# Largest levitated sphere from sheath heights

## Result

A negatively charged sphere of radius $a$ and density $\rho$ floats above a horizontal lower electrode. Height $z$ points upward, and the steady sheath field points downward with magnitude $E(z)=E_m(1-z/s)$ for $0\le z\le s$. The magnitude $|\varphi|$ of the surface potential relative to the local surroundings is the same for all sizes and heights. The limiting radius for levitation is

$$a_m=\sqrt{\frac{3\varepsilon_0|\varphi|E_m}{\rho g}} .$$

Heights follow $z=s-Bx$, with $x=a^2$ and $B=s/a_m^2$. With the sheath voltage $V$, a line fit therefore gives

$$a_m=\sqrt{\frac sB},\qquad E_m=\frac{V}{s/2},\qquad |\varphi|=\frac{\rho g s^2}{6\varepsilon_0VB}.$$

Premises: electric force and weight alone act; the sphere is small compared with the screening length and $s$; its charge is that of an isolated sphere.

## Problem

Alumina flake fragments in an etch chamber are modelled as spheres with an assumed density of 4000 kg/m³; $g$ = 9.81 m/s². These data are made for the exercise:

| $a$ (µm) | $z$ (mm) |
|---|---|
| 6.0 | 4.60 |
| 10.0 | 3.82 |
| 14.0 | 2.76 |
| 18.0 | 1.25 |

Each height has an independent standard error $\sigma$ = 0.03 mm, rounding included. The voltage is $V$ = 200 V with independent standard error $\sigma_V$ = 4 V. Radii, $\rho$ and $g$ are taken as exact. Find $s$, $a_m$, $E_m$ and $|\varphi|$.

## Answer

| Quantity | Value | Standard error |
|---|---|---|
| $s$ (mm) | 5.00 | 0.03 |
| $a_m$ (µm) | 20.80 | 0.08 |
| $E_m$ (V/cm) | 799 | 17 |
| $\lvert\varphi\rvert$ (V) | 8.00 | 0.17 |

## Proof

**Levitation.** The charge magnitude is $4\pi\varepsilon_0a|\varphi|$, so force balance reads

$$4\pi\varepsilon_0a|\varphi|E(z)=\tfrac43\pi a^3\rho g,\qquad E(z)=\frac{\rho g a^2}{3\varepsilon_0|\varphi|}.$$

Setting $E=E_m$ gives $a_m$. For $a<a_m$, balance lies at $z=s(1-a^2/a_m^2)>0$. It is stable to vertical displacement, since the upward force falls with $z$. For $a>a_m$ the weight exceeds the electric force at every height.

**Inversion.** Integrating the field gives $V=E_ms/2$. Substituting the resulting $E_m$ and $a_m^2=s/B$ into the balance gives $|\varphi|$. Minimising $\sum_i(z_i-s+Bx_i)^2$ over $s$ and $B$ yields

$$B=-\frac{\sum_i(x_i-\bar x)z_i}{S},\qquad s=\bar z+B\bar x,\qquad S=\sum_i(x_i-\bar x)^2 .$$

The four given heights fall close to a straight line when plotted against $x=a^2$. This line is the least-squares fit $z=s-Bx$ with $s$ = 5.00 mm, its height at $x=0$. Extended beyond the largest sphere, it meets the electrode at $x=a_m^2$ = 433 µm², the limit of levitation.

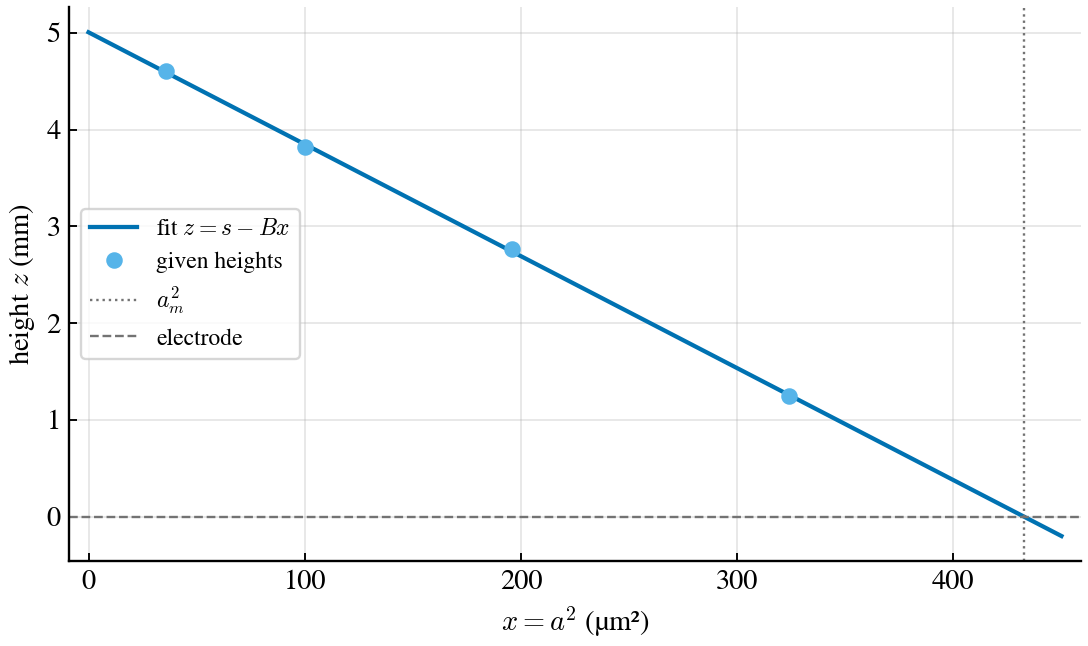

**Errors.** For $n$ heights, $\operatorname{var}\bar z=\sigma^2/n$ and $\operatorname{var}B=\sigma^2/S$. Their covariance vanishes because $\sum_i(x_i-\bar x)=0$. To first order, $\delta s=\delta\bar z+\bar x\,\delta B$, hence

$$\sigma_s^2=\sigma^2\left[\frac1n+\frac{\bar x^2}{S}\right],\qquad \left(\frac{\sigma_E}{E_m}\right)^2=\left(\frac{\sigma_V}{V}\right)^2+\left(\frac{\sigma_s}{s}\right)^2 .$$

Since $a_m^2=\bar x+\bar z/B$,

$$\sigma_{a_m}=\frac{\sigma}{2a_mB}\sqrt{\frac1n+\frac{(a_m^2-\bar x)^2}{S}} .$$

Finally, $\delta|\varphi|/|\varphi|=2\,\delta s/s-\delta B/B-\delta V/V$ gives

$$\left(\frac{\sigma_\varphi}{|\varphi|}\right)^2=\frac{4\sigma^2}{s^2}\left[\frac1n+\frac{(\bar x-a_m^2/2)^2}{S}\right]+\left(\frac{\sigma_V}{V}\right)^2 .$$

Here the voltage term exceeds the height term. A voltage error shifts $E_m$ and $|\varphi|$ in opposite directions and leaves $a_m$ unchanged.